Appendix. The triple-dipole energy and the three types of non-additivity

1. Premises and conventions

Hartree atomic units are used (ħ = mₑ = e = 4πε₀ = 1), with lengths in bohr (a₀) and energies in hartree (Eₕ). The temperature is zero and there is no magnetic field. Three fragments, i = 1, 2, 3, have fixed centres. The distance between centres i and j is R_ij, the unit vector from i to j is e_ij, and θ_i is the interior angle of the triangle at centre i.

The dispersion energy is derived from four premises.

(P1) Each fragment is neutral and spherical. Its ground state is nondegenerate apart from spin and is separated from the excited states by a gap. The fragments do not overlap and exchange no electrons.

(P2) The fragments interact through the instantaneous Coulomb force, kept at dipole–dipole order.

(P3) Each fragment responds linearly to the field of the others, with the polarizability α_i(iu) that it has in isolation. Here iu is an imaginary frequency.

(P4) The coupling is weak in the sense that 4α_max/R_min³ < 1, where α_max is the largest static polarizability and R_min the shortest distance.

For any energy expression E, the three-body energy is defined as

Δ₃ = E(123) − E(12) − E(23) − E(31) + E(1) + E(2) + E(3),   (1)

where the arguments list the fragments present, each at its fixed position. A term that belongs to one fragment enters (1) with total weight 1 − 2 + 1 = 0. A term that belongs to one pair enters with weight 1 − 1 = 0. Hence Δ₃ vanishes for every sum of one-body and pair terms.

2. The interaction energy as the trace of a logarithm

Let d_i be the dipole operator of fragment i. Differentiating 1/|r − r′| once with respect to r and once with respect to r′, at the two centres, gives the 3 × 3 coupling tensor

T_ij = (1 − 3P_ij)/R_ij³,   (2)

where P_ij = e_ij e_ijᵀ projects on the line joining them. The tensor is symmetric, and T_ji = T_ij. Collect the nine dipole components in a vector d, and the tensors in a symmetric 9 × 9 matrix T whose diagonal blocks are zero. By (P2) the interaction is V = ½ dᵀTd.

Switch the interaction on through H(λ) = H₁ + H₂ + H₃ + λV, with λ running from 0 to 1 and H_i the Hamiltonian of the isolated fragment. The Hellmann–Feynman theorem gives

dE/dλ = ½ Σ_ab T_ab ⟨d_a d_b⟩_λ,   (3)

where a and b label the nine components. Inverting every fragment about its own centre reverses d and leaves H(λ) unchanged. The mean dipoles therefore vanish, and (3) contains pure fluctuations.

These fluctuations follow from the polarizability matrix Π of the coupled system. With real eigenstates |m⟩ and excitation energies ω_m, its spectral form is

Π_ab(iu) = Σ_m 2ω_m ⟨0|d_a|m⟩⟨m|d_b|0⟩/(ω_m² + u²).

The integral of 2ω_m/(ω_m² + u²) over u from 0 to ∞ equals π for every m. Completeness of the states then gives the fluctuation–dissipation relation

⟨d_a d_b⟩_λ = (1/π) ∫₀^∞ Π_ab(iu) du.   (4)

Let α be the diagonal 9 × 9 matrix that carries α_i(iu) on the three components of fragment i. In an applied field F, premise (P3) makes the induced dipoles obey δd = α(F − λT δd), so that Π = (1 + λαT)⁻¹α. Inserting this into (4) and (3) yields

dE/dλ = (1/2π) ∫₀^∞ Tr[(1 + λαT)⁻¹αT] du.

The integrand is the λ derivative of Tr ln(1 + λαT). Integration over λ gives the interaction energy

ΔE = (1/2π) ∫₀^∞ Tr ln(1 + αT) du = (1/2π) ∫₀^∞ Tr ln(1 − χv) du.   (5)

In the second form χ is the density response of the isolated fragments and v is the Coulomb interaction between different fragments. A point dipole at position X_i has χ_i(r, r′) = −α_i ∇δ(r − X_i)·∇′δ(r′ − X_i). Integration by parts moves the gradients onto v and produces (2), so −χv and αT have the same traces of all powers.

The logarithm can be expanded under (P4). The spectral form shows that α_i(iu) is positive and decreases with u. Each block T_ij has norm 2/R_ij³, and each block row holds two blocks, so the norm of T is at most 4/R_min³. The matrix αT is similar to the symmetric matrix √α T √α, and its eigenvalues are therefore real and smaller than 1 in magnitude. Thus 1 + λαT is invertible along the whole path in λ, and the series

ΔE = Σ_m E_m,   E_m = [(−1)^(m+1)/(2πm)] ∫₀^∞ Tr(αT)^m du,   m = 1, 2, 3, …   (6)

converges.

Because the diagonal blocks of T are zero, Tr(αT)^m is a sum over closed paths of m steps, each step leading to a different fragment. A path confined to one pair is a pair term and drops out of (1). The three-body energy is the sum over paths that visit all three fragments. If the triangle is enlarged at fixed shape, E_m falls as the inverse power 3m of its size.

3. Second order: the pair energy

No closed path has one step, so E₁ = 0. At second order each pair contributes two paths, i → j → i and j → i → j. From P² = P and Tr P = 1 it follows that

(1 − 3P)² = 1 + 3P,   Tr(T_ij T_ji) = 6/R_ij⁶.

The prefactor in (6) is −1/(4π), and therefore

E₂ = −Σ_(i<j) C₆(ij)/R_ij⁶,   C₆(ij) = (3/π) ∫₀^∞ α_i α_j du.   (7)

This is a sum of pair terms and contributes nothing to Δ₃.

4. Third order: the triple-dipole energy

A closed path of three steps must visit all three fragments. There are six such paths, from three starting points and two directions. They have equal traces, because a trace is unchanged by cyclic permutation and by transposition, and each block is symmetric. The prefactor in (6) is +1/(6π), so

E₃ = (1/π) Tr(T₁₂T₂₃T₃₁) ∫₀^∞ α₁α₂α₃ du.   (8)

To evaluate the trace, write c_i = cos θ_i. The vectors e₁₂, e₂₃ and e₃₁ run head to tail around the triangle, so successive vectors enclose the exterior angles:

e₃₁·e₁₂ = −c₁,   e₁₂·e₂₃ = −c₂,   e₂₃·e₃₁ = −c₃.

The trace of a product of two projectors is the square of the corresponding scalar product. The trace of the product of all three is the product of the three scalar products, −c₁c₂c₃. Multiplying out, with Tr 1 = 3, gives

Tr[(1 − 3P₁₂)(1 − 3P₂₃)(1 − 3P₃₁)] = 3 − 9 + 9(c₁² + c₂² + c₃²) + 27c₁c₂c₃.

The angles add to π, so c₃ + c₁c₂ = sin θ₁ sin θ₂. Squaring this, and replacing each sin²θ_i by 1 − c_i², gives

c₁² + c₂² + c₃² = 1 − 2c₁c₂c₃.

The trace reduces to 3 + 9c₁c₂c₃, and (8) becomes the Axilrod–Teller–Muto triple-dipole energy

E₃ = C₉ g/(R₁₂R₂₃R₃₁)³,
g = 1 + 3 cos θ₁ cos θ₂ cos θ₃,
C₉ = (3/π) ∫₀^∞ α₁(iu) α₂(iu) α₃(iu) du.   (9)

Since C₉ is positive, the shape of the triangle fixes the sign. An equilateral triangle has g = 11/8 and a right triangle has g = 1, and in both E₃ is repulsive. Three centres on a line have angles 0, π and 0, so g = −2 and E₃ is attractive. For an isosceles triangle with apex angle θ, the base angles have cosine sin(θ/2), and

g = 1 + (3/2) cos θ (1 − cos θ).   (10)

This changes sign at cos θ = (3 − √33)/6, that is, at θ = 117.2°.

The next contribution to Δ₃ comes from fourth order. A four-step path that visits all three fragments has the form i → j → i → k → i. For each central fragment i there are four such paths, one for each starting position in the cycle. Each has the trace

Tr(T_ij² T_ik²) = Tr[(1 + 3P_ij)(1 + 3P_ik)]/(R_ij R_ik)⁶ = 9(1 + c_i²)/(R_ij R_ik)⁶.

With the prefactor −1/(8π) from (6), the three-body part of E₄ is

E₄′ = −(9/2π) Σ_i [(1 + c_i²)/(R_ij R_ik)⁶] ∫₀^∞ α_i² α_j α_k du,   (11)

where j and k are the two fragments other than i. This term falls as the inverse twelfth power of the size, and E₃ as the inverse ninth. Under (P1)–(P4), and for g ≠ 0, equation (9) is thus the leading three-body energy at long range.

5. Like oscillators

Let each fragment be an isotropic harmonic oscillator of frequency ω and static polarizability α₀. Its equation of motion is linear, so it satisfies (P3), with

α(iu) = α₀ω²/(ω² + u²).

The substitution u = ω tan t turns the integral of α^m over u into α₀^m ω times the integral of (cos t)^(2m−2) from 0 to π/2. For m = 2, 3 and 4 the latter equals π/4, 3π/16 and 5π/32. Equations (7), (9) and (11) then give

C₆ = (3/4) α₀²ω,   C₉ = (9/16) α₀³ω = (3/4) α₀C₆,   (12)

E₄′ = −(45/64) α₀⁴ω Σ_i (1 + c_i²)/(R_ij R_ik)⁶.   (13)

For this model the series can also be summed to all orders. For z > −1,

∫₀^∞ ln[1 + zω²/(ω² + u²)] du = πω[√(1 + z) − 1].   (14)

To prove (14), note that both sides vanish at z = 0 and that both have the z derivative πω/[2√(1 + z)]. If t₁, …, t₉ are the eigenvalues of T, applying (14) to each of them in (5) gives

ΔE = (ω/2) Σ_k [√(1 + α₀t_k) − 1].   (15)

The same result follows directly from the Hamiltonian. In mass-weighted coordinates x the dipoles are d = −ω√α₀ x, and the potential energy is ½ω² xᵀ(1 + α₀T)x. The normal modes have frequencies ω√(1 + α₀t_k), and (15) is the shift of their zero-point energy.

The cubic term of √(1 + z) is z³/16, so the third-order part of (15) is (ω/32)α₀³ Tr T³. Section 4 gives Tr T³ = 18g/(R₁₂R₂₃R₃₁)³, which returns C₉ = (9/16)α₀³ω. For an isolated pair the six eigenvalues are ±2/R_ij³ along the axis and ±1/R_ij³ in each transverse direction. Using them in (15) and subtracting the three pair energies from the energy of the trimer gives Δ₃ to all orders.

6. A two-point kernel has no three-body energy at frozen, disjoint densities

A two-point nonlocal correlation functional of the electron density n is defined here as

E_nl[n] = ½ ∬ n(r) φ(|r − r′|, s(r), s(r′)) n(r′) d³r d³r′.   (16)

The symbol s(r) stands for the local variables n(r) and |∇n(r)|, and the kernel φ is symmetric in its last two arguments. The kernel thus depends on the distance between the two points and on the density at and immediately around each of them.

Two premises are used in this section. First, the densities n_i vanish outside regions G_i that are mutually disjoint. Second, they are frozen: each fragment keeps the same density and orbitals whichever other fragments are present.

Inside G_i the total density and its gradient are those of n_i, so s = s_i there. The double integral (16) splits into integrals over pairs of regions:

E_nl = ½ Σ_i W_ii + Σ_(i<j) W_ij,

W_ij = ∫_(G_i) d³r ∫_(G_j) d³r′ n_i(r) φ(|r − r′|, s_i(r), s_j(r′)) n_j(r′).   (17)

No property of the third fragment occurs in W_ij, which therefore has the same value in the dimer and in the trimer. Likewise W_ii has the same value in every cluster that contains i. The counting below (1) then gives

Δ₃[E_nl] = 0   (18)

identically, for every kernel of the form (16) and every geometry that keeps the regions disjoint.

The other parts of a Kohn–Sham energy with semilocal exchange and correlation do not alter this result. Orbitals in disjoint regions are orthogonal, so the kinetic energy is a sum over fragments. A semilocal term is a single integral over space and also splits into one-body terms. The electrostatic energy of electrons and nuclei is bilinear in the charges and consists of one-body and pair terms. The whole frozen-density energy has Δ₃ = 0, whereas (9) is nonzero whenever g ≠ 0.

7. The three types of non-additivity

Take as reference the pair sum (7) with the coefficients of the isolated fragments. Dobson's classification distinguishes three kinds of departure from it.

Type A: the surroundings change the polarizability of a fragment, for example by bonding or confinement. The energy remains a pair sum, with altered coefficients.

Type B: the polarizabilities stay fixed, but further fragments screen the interaction between two fluctuating dipoles. The energy acquires terms with three or more centres.

Type C: the excitation gap closes and charge fluctuates over unbounded distances. No finite local polarizability describes the system, and the exponent of the distance law can change.

Type A enters (16) through the density. Treat each volume element as an oscillator of polarizability n d³r/(w² + u²), with a finite positive frequency w determined by s(r). For two such elements, with frequencies w and w′,

∫₀^∞ du/[(w² + u²)(w′² + u²)] = π/[2ww′(w + w′)],

and (7) corresponds to a kernel with the long-range tail

φ → −3/[2ww′(w + w′)|r − r′|⁶].   (19)

For fragments much smaller than their separation, (17) then gives W_ij → −C₆(ij)/R_ij⁶, where C₆(ij) is given by (7) with

α_i(iu) = ∫ n_i(r) d³r/[w(r)² + u²].   (20)

A neighbour that changes n_i can change (20), and with it the pair coefficients of fragment i. If w has a uniform value w_i in each fragment and the electron numbers are fixed, (19) gives

∂ ln C₆(12)/∂ ln w₁ = −1 − w₁/(w₁ + w₂),

which is −3/2 for like fragments. Raising the local frequency of one fragment thus weakens its attraction to the others. This is consistent with (18), because the change of density lifts the premise of frozen fragments.

The triple-dipole energy is of type B. A dipole d₂ produces the field −T₁₂d₂ at fragment 1. It also induces the dipole −α₃T₃₂d₂ on fragment 3, which adds the field α₃T₁₃T₃₂d₂ at fragment 1. To first order in α₃ the coupling is therefore screened according to

T₁₂ → T₁₂ − α₃T₁₃T₃₂,

and T₂₁ is replaced by the transpose of this expression. Insert both into the pair energy −(1/2π) ∫₀^∞ α₁α₂ Tr(T₁₂T₂₁) du. The two terms linear in α₃ are equal, and their sum is (8). No polarizability has changed in this argument. The polarizabilities (20) would give a positive C₉ in (9), so the zero in (18) comes from the two-point form of the functional, whatever response it assigns to the fragments.

Type C is exhibited by a model without a gap: two parallel sheets a distance D apart, each with σ free electrons per unit area on a rigid neutralizing background. The steps leading to (5) rest on a bilinear coupling and on linear response, so its second form applies to the charge fluctuations of the sheets.

Take an in-plane wave vector of magnitude q in the long-wavelength limit q ≪ k_F and qv_F ≪ u, where k_F and v_F are the Fermi wave number and velocity. In this limit Newton's law and the continuity equation give the response χ₀ = −σq²/u² to the total potential. Including the Coulomb interaction 2π/q within a sheet gives χ = χ₀/[1 − (2π/q)χ₀], or

(2π/q)χ = −ω_q²/(ω_q² + u²),   ω_q² = 2πσq.

The interaction between the sheets is (2π/q) exp(−qD). The eigenvalues of −χv are therefore ±exp(−qD) ω_q²/(ω_q² + u²). They set the scales q ∼ 1/D and u ∼ ω_q ∝ 1/√D, which satisfy both long-wavelength conditions as D → ∞. Applying (14), summing over wave vectors with the measure q dq/(2π), and setting x = qD gives the energy per unit area at large D,

ΔE/area = −K √σ/D^(5/2),

K = [1/(2√(2π))] ∫₀^∞ x^(3/2) [2 − √(1 + exp(−x)) − √(1 − exp(−x))] dx = 0.0126.   (21)

With the tail (19) and frozen uniform sheets, the two-point energy per unit area at large D is instead proportional to

∫₀^∞ 2πρ dρ/(ρ² + D²)³ = π/(2D⁴),

where ρ is the lateral distance between two elements. No finite coefficient turns this power into that of (21). A functional of the form (16) with the tail (19) therefore contains type A through its dependence on the density, has no type B term between frozen disjoint fragments, and misses the type C power law of the sheets.

8. Numerical illustration: three model Na atoms

Represent each Na atom by one electron in an isotropic harmonic well, with an assumed static polarizability α₀ = 160 a₀³. All values below belong to this model. For one electron α₀ = 1/ω², so ω = 0.0791 Eₕ, or 2.15 eV. Equation (12) gives

C₆ = 1520 Eₕ a₀⁶,   C₉ = 1.82 × 10⁵ Eₕ a₀⁹.

Place atoms 1 and 3 at the distance R = 25 a₀ (1.32 nm) from atom 2, with apex angle θ, so that R₃₁ = 2R sin(θ/2). For the three angles below the shortest distance is R, and 4α₀/R³ = 0.0410 satisfies (P4). The factor g follows from (10), E₂ from (7), E₃ from (9) and E₄′ from (13). The last column is the all-order Δ₃ from (15) and (1). Energies are in μeV.

θ | g | E₂ | E₃ | E₄′ | Δ₃
60° | 1.375 | −508 | 1.79 | −0.0624 | 1.73
90° | 1.000 | −360 | 0.459 | −0.0229 | 0.437
180° | -2.000 | −341 | −0.325 | −0.0343 | −0.359

The triple-dipole term differs from Δ₃ by 3.5 %, 5.2 % and 9.6 % in the three rows. The sum E₃ + E₄′ reproduces Δ₃ to better than 1 % in each.

For the equilateral triangle, E₂ = −3C₆/R⁶ and E₃ = (11/8)C₉/R⁹, so (12) gives

E₃/|E₂| = (11/32) α₀/R³.

The triple-dipole term weakens the pair attraction of the triangle by 0.352 % and strengthens that of the straight chain by 0.0953 %. Since the two corrections have opposite signs, no single rescaling of C₆ absorbs both.

Now assign to the three atoms frozen densities confined to spheres of radius less than R/2, and a two-point kernel whose tail gives the same C₆. Its leading long-range energy is the column E₂. By (18) its three-body energy is zero in all three geometries, whereas the coupled oscillators have a type B energy of 1.73 μeV in the equilateral triangle and −0.359 μeV in the straight chain.

The three-body energy of the oscillators turns from repulsive to attractive as the triangle opens into a chain, close to the zero of g at θ = 117.2°, while that of the two-point kernel is zero at every angle. The figure shows Δ₃, E₃ and E₄′ against the apex angle for α₀ = 160 a₀³ and R = 25 a₀. The triple-dipole term carries nearly all the dependence on shape, and the small negative term E₄′ accounts for almost all of the gap between E₃ and Δ₃.

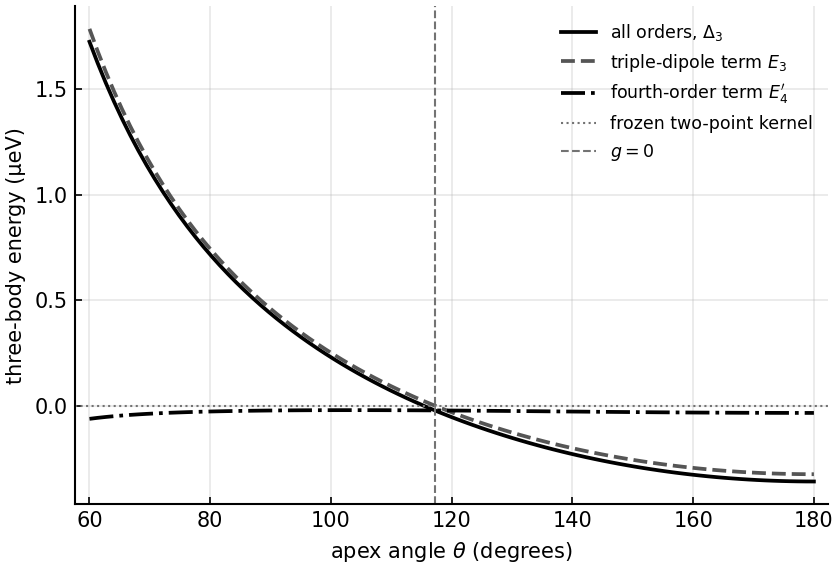

